Conventions and premises

I treat the elastic forward scattering of a photon by electrons that move independently in a static, central, local potential energy V(r) ≤ 0 around a fixed nucleus. I set ħ = c = 1 and restore mc² in the main results. The one-electron Hamiltonian is

H = α·p + βm + V,

where the Dirac matrices α_x, α_y, α_z and β anticommute with one another and square to 1. An occupied bound orbital |i⟩ has the energy E_i = m + ε_i > 0, and ⟨…⟩ is the expectation value in it. I write α_fs for the fine-structure constant.

The photon has the frequency ω and the time factor exp(−iωt), travels along z and is polarized along x. The scattering amplitude is −r_e f, with r_e the classical electron radius. For a neutral atom with Z electrons I write

f = Z + f′ − i f″,

so that absorption makes f″ positive. With O = α_x exp(iωz), second-order perturbation theory in the radiation field gives for one orbital

f_i(ω) = m Σ_n [ |⟨n|O|i⟩|²/(E_i + ω − E_n) + |⟨n|O†|i⟩|²/(E_i − ω − E_n) ].  (1)

The sum covers the whole spectrum of H, negative energies included. In the denominators ω carries an infinitesimal positive imaginary part. I call the first term direct and the second crossed.

"Through order v²" means that I count p as mv and ε_i − V as mv², with v ≪ 1, and keep terms up to v².

Problem 1. The free electron and the static limit

Remove the plane waves from (1). Then find f for a free electron at any frequency, and for a bound electron as ω → 0.

Solution. The plane wave shifts the momentum, so exp(−iωz) H exp(iωz) = H + ωα_z. Completeness turns (1) into

f_i(ω) = m ⟨α_x [G(ω) + G(−ω)] α_x⟩,
G(ω) = [E_i − H + ω(1 − α_z)]⁻¹.  (2)

For a free electron of momentum p and energy E = √(m² + p²), the square of H + ωα_z is the number E² + 2ωp_z + ω². Therefore

G(ω) = (E + ω + H + ωα_z)/[2ω(E − p_z)].

The anticommutation rules give α_x H α_x = 2α_x p_x − H and α_x α_z α_x = −α_z. With ⟨α⟩ = p/E I obtain

⟨α_x G(ω) α_x⟩ = p_x²/[Eω(E − p_z)] + 1/(2E).

The first term is odd in ω and cancels against the crossed term. At every frequency, then,

f_free = m/E.  (3)

An electron at rest has f = 1, and a moving one scatters less by the ratio of its rest energy to its total energy.

For a bound electron and ω → 0, O becomes α_x = i[H, x]. Hence |⟨n|α_x|i⟩|² = (E_n − E_i)² |⟨n|x|i⟩|². States degenerate with |i⟩ have matrix elements of O of order ω and drop out in the limit. What remains is

f_i(0) = −2m Σ_n (E_n − E_i) |⟨n|x|i⟩|² = −m ⟨[x, [H, x]]⟩ = 0,  (4)

because [H, x] = −iα_x commutes with x.

Problem 2. The limit of high frequency

Find f_i(∞) from (2), on the premise that the limit may be taken inside the expectation value.

Solution. I introduce the projectors P₊ = (1 + α_z)/2 and P₋ = (1 − α_z)/2, and the abbreviations

D = E_i − V,  M = α_x p_x + α_y p_y + βm.

D and p_z commute with the projectors. M anticommutes with α_z and so connects the two subspaces. The operator to be inverted is

E_i − H + ω(1 − α_z) = (D − p_z)P₊ + (D + p_z + 2ω)P₋ − M.

The frequency appears in the P₋ block and nowhere else. Block inversion gives for the P₊ block of G

[D − p_z − M (D + p_z + 2ω)⁻¹ M]⁻¹,

and each of the other three blocks carries a factor (D + p_z + 2ω)⁻¹. This factor vanishes as ω → ±∞, so G(ω) and G(−ω) both tend to P₊(D − p_z)⁻¹. Since α_x P₊ α_x = P₋, equation (2) becomes

f_i(∞) = m ⟨(1 − α_z)(E_i − V − p_z)⁻¹⟩.  (5)

The infinitesimal imaginary part enters the direct and the crossed denominator with opposite signs. The inverse in (5) is therefore a principal value, and f_i(∞) is real. For a free electron (5) gives m(1 − p_z/E)/(E − p_z) = m/E, in agreement with (3).

Problem 3. The limit through order v²

Expand (5) and express the result through the kinetic energy of the orbital.

Solution. I put W = ε_i − V, so that D = m + W. Through order v²,

m (D − p_z)⁻¹ = 1 + p_z/m − W/m + p_z²/m².

In a central potential I can choose the orbital with definite parity. Both α_z and p_z are odd under inversion and W is even, so the terms with an odd total number of factors α_z and p_z have zero expectation value. This leaves

f_i(∞) = 1 − ⟨W⟩/m + ⟨p_z²⟩/m² − ⟨α_z p_z⟩/m.

To leading order the upper two components of the orbital form a Schrödinger spinor φ, and the lower two are (σ·p/2m)φ, with σ the Pauli matrices. The matrix α_z couples upper to lower components through σ_z. Using σ_z(σ·p) + (σ·p)σ_z = 2p_z, I find

⟨α_z p_z⟩ = ⟨p_z²⟩/m.

The last two terms of the expansion cancel, and with them the reference to the direction of the beam. The Schrödinger equation Wφ = (p²/2m)φ identifies ⟨W⟩ with the nonrelativistic kinetic energy T_i = ⟨p²/2m⟩. Through order v²,

f_i(∞) = 1 − T_i/mc².  (6)

Problem 4. The modified form factor

Let ρ_i be the probability density of the orbital, normalized to 1, and q the change of the photon's wave vector. In the free-electron factor m/E of (3), replace E by the local value E_i − V(r), and define the modified form factor

g_i(q) = ∫ ρ_i(r) exp(iq·r) mc²/(E_i − V(r)) d³r.  (7)

Show that g_i(0) equals f_i(∞) through order v². Evaluate g_i(0) for the 1s orbital of a point charge Z.

Solution. The weight is finite and positive wherever V is finite, because E_i > 0 and V ≤ 0. I split it by the identity

m/(m + W) = 1 − W/m + W²/[m(m + W)].

Since m + W ≥ E_i, the expectation value of the last term lies between 0 and ⟨W²⟩/(mE_i). For finite ⟨W²⟩ this is of order v⁴. Through order v², therefore,

g_i(0) = 1 − T_i/mc² = f_i(∞).  (8)

Without the weight, (7) is the ordinary form factor, whose forward value is 1. The weight supplies the term −T_i/mc² that (6) requires.

For the Coulomb potential V = −a/r, with a = Zα_fs and γ = √(1 − a²), the Dirac 1s orbital has the energy mγ. In the variable u = 2amr its radial distribution is u^(2γ) exp(−u)/Γ(2γ + 1). Then E_i − V = m(γ + 2a²/u), and

g_1s(0) = [1/Γ(2γ + 1)] ∫₀^∞ u^(2γ+1) exp(−u)/(γu + 2a²) du.

The mean of 1/u is 1/(2γ), so ⟨E_i − V⟩ = m(γ + a²/γ) = m/γ. It follows that ⟨W⟩/m = 1/γ − 1, whose leading term is a²/2. Equation (8) thus predicts 1 − g_1s(0) = a²/2 at leading order. Numerical integration gives:

Z = 1: 1 − g_1s(0) = 2.66 × 10⁻⁵, a²/2 = 2.66 × 10⁻⁵, ratio 0.9999
Z = 14: 1 − g_1s(0) = 0.00513, a²/2 = 0.00522, ratio 0.9839
Z = 32: 1 − g_1s(0) = 0.0255, a²/2 = 0.0273, ratio 0.9339

The departure of the ratio from 1 measures the terms of g_1s(0) beyond order v².

Problem 5. The whole atom

Sum over the electrons and express the result through the total energy. Take V to be the self-consistent potential of a nonrelativistic energy E_tot = T + U that is stationary in the orbitals. Here T = Σ_i T_i, and the potential energy U (nuclear attraction, electron repulsion and local exchange) scales as an inverse length.

Solution. I first have to deal with the exclusion principle, since (1) includes intermediate states that are occupied. For two occupied orbitals i and n, the direct term of i through n is

m |⟨n|O|i⟩|²/(E_i + ω − E_n).

The crossed term of n through i has the same numerator and the denominator E_n − ω − E_i. The two cancel. Transitions between occupied orbitals thus drop out of the sum, and the atomic amplitude is f = Σ_i f_i with each f_i taken from (1).

With g = Σ_i g_i, equation (8) gives f(∞) = g(0) = Z − T/mc². To eliminate T, I rescale every orbital as φ(r) → λ^(3/2) φ(λr), which preserves orthonormality. The energy becomes λ²T + λU. Stationarity at λ = 1 gives the virial theorem 2T + U = 0, so E_tot = −T. Through order v²,

f(∞) = g(0) = Z − δ,  δ = |E_tot|/mc².  (9)

The forward amplitude at high frequency falls short of the electron number by the total binding energy of the atom, measured in units of the electron's rest energy.

Problem 6. The constant of the dipole approximation

Replace exp(iωz) by 1 in (1), and take the part due to the negative-energy states at its static value, as is appropriate for ω ≪ m. Find the constant that takes the place of (9) for a spherically averaged atom.

Solution. With Ω_n = E_n − E_i and A_n = |⟨n|α_x|i⟩|², the two terms of (1) combine to 2mΩ_n A_n/(ω² − Ω_n²). I separate the states of positive and negative energy:

f_i,dip(ω) = C_i + Σ_pos s_n Ω_n²/(ω² − Ω_n²),
s_n = 2mA_n/Ω_n,  C_i = 2m Σ_neg A_n/|Ω_n|.

The s_n are the dipole oscillator strengths. Each term of the sum over positive energies dies away once ω is far above its transition energy, so C_i is the high-frequency constant of this approximation. Equation (4) shows that it is also the total strength: Σ_pos s_n = C_i.

To find C_i I need the total weight of the negative-energy states and their mean denominator. Since α_x² = 1, the A_n of all states add up to 1. Between positive-energy states α_x acts at leading order as the velocity p_x/m. Hence

Σ_neg A_n = 1 − ⟨p_x²⟩/m².

The negative-energy part of α_x|i⟩ is, at leading order, a spinor with the lower components σ_x φ. On such a spinor H acts as −m − p²/2m + V. The weighted mean of |Ω_n| is therefore

2m + ⟨ε_i − V⟩ + ⟨p²/2m⟩ = 2m + 2T_i.

Because |Ω_n| − 2m counts as mv², the mean of the reciprocal equals the reciprocal of the mean through order v². So

C_i = 1 − ⟨p_x²⟩/m² − T_i/m.

In a spherically averaged atom p_x² contributes a third of p², and Σ_i ⟨p_x²⟩/m² = (2/3)T/m. With the virial theorem the sum C = Σ_i C_i becomes

C = Z − (5/3)δ.  (10)

The term (5/3)δ is the Cromer–Liberman constant. Of its five thirds, three are the term T/m already present in (9). The other two come from ⟨p_x²⟩/m², which is absent from the result (6) obtained with the full plane wave.

Problem 7. The dispersion relation for f′

Assume that the forward amplitude is causal: it is analytic in the upper half of the ω plane, tends there to f(∞) at large |ω|, and obeys f(−ω) = f(ω)* on the real axis. Find f′ in terms of f″, and determine the effect of using (10) in place of (9).

Solution. The function f(ω) − f(∞) vanishes at infinity, so the Kramers–Kronig relation applies to it. With Im f = −f″ and P for the principal value,

Re f(ω) = f(∞) + Δ(ω),
Δ(ω) = (2/π) P∫₀^∞ ω′ f″(ω′)/(ω² − ω′²) dω′.  (11)

Here f″ is the whole absorptive part of (1), summed over the orbitals, with all multipoles. The direct term contributes the absorption lines and photoionization. Above ω = E_i + m the crossed term contributes with the opposite sign, which expresses that pair creation into an occupied orbital is blocked.

Subtracting Z and inserting (9), I get

f′(ω) = Δ(ω) − |E_tot|/mc².  (12)

At ω = 0 the amplitude vanishes by (4), and (11) turns into the sum rule

(2/π) ∫₀^∞ f″(ω′) dω′/ω′ = Z − δ.  (13)

The total strength (13) exceeds the dipole strength (10) by (2/3)δ.

The Cromer–Liberman form is f′_CL = Δ − (5/3)δ. For one and the same f″,

f′ − f′_CL = (2/3)δ  (14)

at every frequency. Combined with an f″ that obeys (13), the dipole constant would give the static amplitude −(2/3)δ, in conflict with (4). The constant that belongs to the dispersion integral of the full amplitude is therefore δ.

Problem 8. A power law for δ

Estimate δ(Z) for a model atom whose shells fill in the order of the principal quantum number n. Shell n holds N_n electrons in hydrogen-like orbitals of adjustable charge ζ_n. In atomic units, two electrons in different shells repel with the energy ⟨1/r⟩ of the outer one, and two in the same shell with 2η⟨1/r⟩. The screening parameter has the assumed value η = 0.3.

Solution. In atomic units a hydrogen-like orbital has the kinetic energy ζ_n²/(2n²) and ⟨1/r⟩ = ζ_n/n². A shell contains N_n(N_n − 1)/2 pairs. If B_n is the number of electrons in the shells below n, the energy in units of the hartree E_h is

E_tot/E_h = Σ_n (N_n/n²)(ζ_n²/2 − Z_n ζ_n),
Z_n = Z − B_n − η(N_n − 1).

The minimum lies at ζ_n = Z_n. There the potential energy is −2 times the kinetic energy, so the model obeys the virial theorem used in (9). With E_h = α_fs² mc²,

δ = α_fs² Σ_n N_n Z_n²/(2n²).  (15)

A full shell has N_n = 2n² and contributes α_fs² Z_n². The model has three full shells at Z = 28, where δ = 0.0801, and four at Z = 60, where δ = 0.491. I pass a power law δ = (Z/Z₀)^κ through these two points:

κ = ln[δ(60)/δ(28)]/ln(60/28),  Z₀ = 60 δ(60)^(−1/κ).

The forward limit of the model then reads

f(∞) = g(0) ≈ Z − (Z/80.9)^2.38.  (16)

This power law reproduces the δ of (15) to within 1 percent for every integer Z from 28 to 60.

Problem 9. Germanium at Ag Kα

Find f′ and f″ for a model germanium atom, Z = 32, at the Ag Kα photon energy, given as 22.16 keV. Take E_tot from Problem 8. Describe the absorption by three edges ω_j, each contributing

f″_j(ω) = π S_j (ω_j/ω)² for ω > ω_j

and zero below. The assumed edge energies are 11 keV for the K shell, 1.3 keV for the L shell and 0.1 keV for all outer electrons together. The assumed strengths are S_K = 1.3 and S_L = 7. Compare the result with the Cromer–Liberman form.

Solution. I start with the constant. The shells hold 2, 8, 18 and 4 electrons, and their screened charges are 31.7, 27.9, 16.9 and 3.1. Equation (15) gives

|E_tot| = 56.3 keV,  δ = 0.1102,

and the power law (16) gives δ = 0.1101. The forward value of the modified form factor is

g(0) = f(∞) = 31.890.

Next I fix the remaining strength. Edge j contributes 2S_j ω_j² ∫ dω′/ω′³ = S_j to the left side of (13), the integral running from ω_j to infinity. The sum rule therefore requires

S_outer = Z − δ − S_K − S_L = 23.59.

For the dispersion integral I substitute t = ω′² and write y_j = ω/ω_j. Then

Δ_j = S_j ω_j² P∫ dt/[t(ω² − t)],

with t running from ω_j² to infinity. An antiderivative of the integrand is ω⁻² ln(t/|ω² − t|), which vanishes at the upper end. Hence

Δ_j = (S_j/y_j²) ln|y_j² − 1|.  (17)

As ω → 0 this tends to −S_j. The three edges together then cancel f(∞), as (4) demands.

Summing (17) over the three edges gives Δ, from which f′ and f′_CL follow by subtracting δ and (5/3)δ. The figure shows all three above the K edge of the model germanium atom, with the edges and strengths held fixed and δ = 0.1102; the vertical line marks Ag Kα. The curves for f′ and f′_CL stay (2/3)δ = 0.0735 electrons apart, as (14) requires, so the choice of the constant matters more in proportion as Δ falls off at high photon energy.

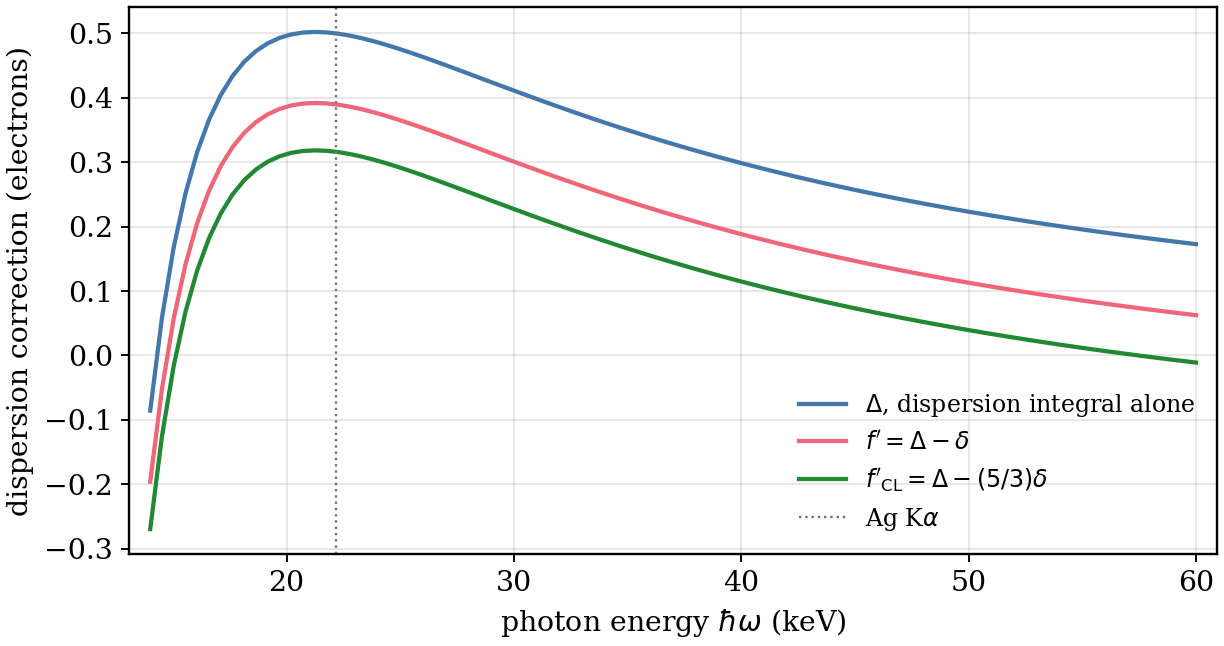

The photon energy lies above all three edges, and their contributions are:

K shell: y = 2.01, Δ_j = 0.358, f″_j = 1.0063
L shell: y = 17.0, Δ_j = 0.137, f″_j = 0.0757
Outer electrons: y = 222, Δ_j = 0.005, f″_j = 0.0015

The sums are Δ = 0.500 and f″ = 1.084. With the constant of the modified form factor, equation (12) gives

f′ = 0.500 − 0.110 = 0.390.

With the dipole constant the same integral gives

f′_CL = 0.500 − 0.184 = 0.316.

Replacing the dipole constant (5/3)δ by δ raises f′ by (2/3)δ = 0.0735 electrons, which is 19 percent of the corrected value. By (14) this shift is set by the total energy and does not depend on the assumed edges and strengths, whereas Δ and f″ do. For independent electrons, with the constant taken through order v², the forward scattering factor of the model germanium atom at Ag Kα is

f = Z + f′ − i f″ = 32.39 − 1.08 i.